# Which face should be etched?

A free silicon carbide plate, 1000 nm thick, has curved into a dome. Two models explain its curvature equally well: in model 1 the plate is stiffer towards the top; in model 2 it is stiffer towards the bottom and has a slightly larger misfit rise $\Delta$. The misfit $e$ is the in-plane strain each layer would take if cut loose, and $M$ is the biaxial modulus.

The figure shows how far the predicted curvatures, $\kappa_1$ and $\kappa_2$, separate as the plate is thinned. The calculation uses linear elasticity with assumed profiles, and thinning is taken to add no stress of its own.

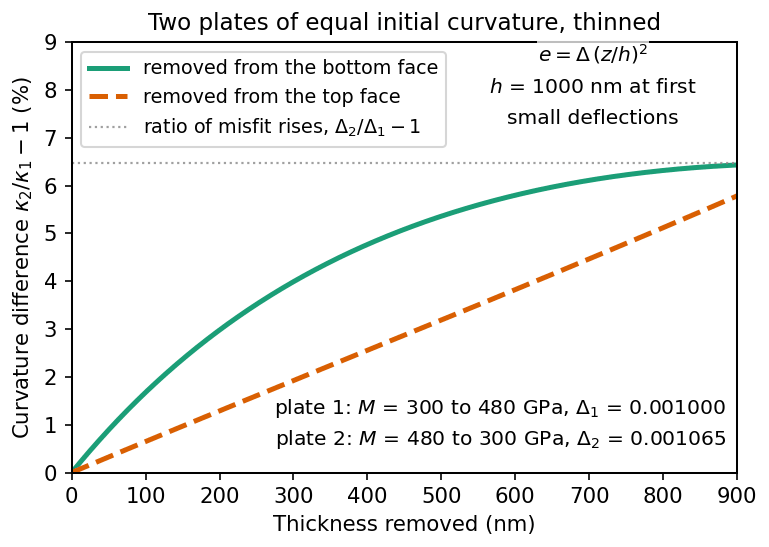

Your instrument can tell the models apart only if their predictions differ by at least 3.5%. **Which plan works?**

**A.** Leave the plate whole and average many curvature readings.

**B.** Remove 150 nm from the bottom.

**C.** Remove 300 nm from the bottom.

**D.** Remove 500 nm from the top.

## Answer: C

At 300 nm, the solid teal curve is above the 3.5% level. The curvature is a weighted average of the misfit's slope through the thickness, and the modulus sets the weights. Removing the bottom discards the region where $e$ is nearly flat. The slopes that remain are more alike, so the weights matter less and the difference in $\Delta$ shows through.

**Why the others fail**

- **A:** Both curves start at zero. Averaging reduces random error, but the models predict the same curvature here.
- **B:** This is the right face, but the teal curve has not yet reached the required level.
- **D:** More material is lost, yet the dashed orange curve is still too low. The flat part of $e$ stays in the plate, so its slope still varies from zero upwards and the modulus weighting keeps more of its influence. From this face you would need to remove about 550 nm, more than twice the depth needed from below.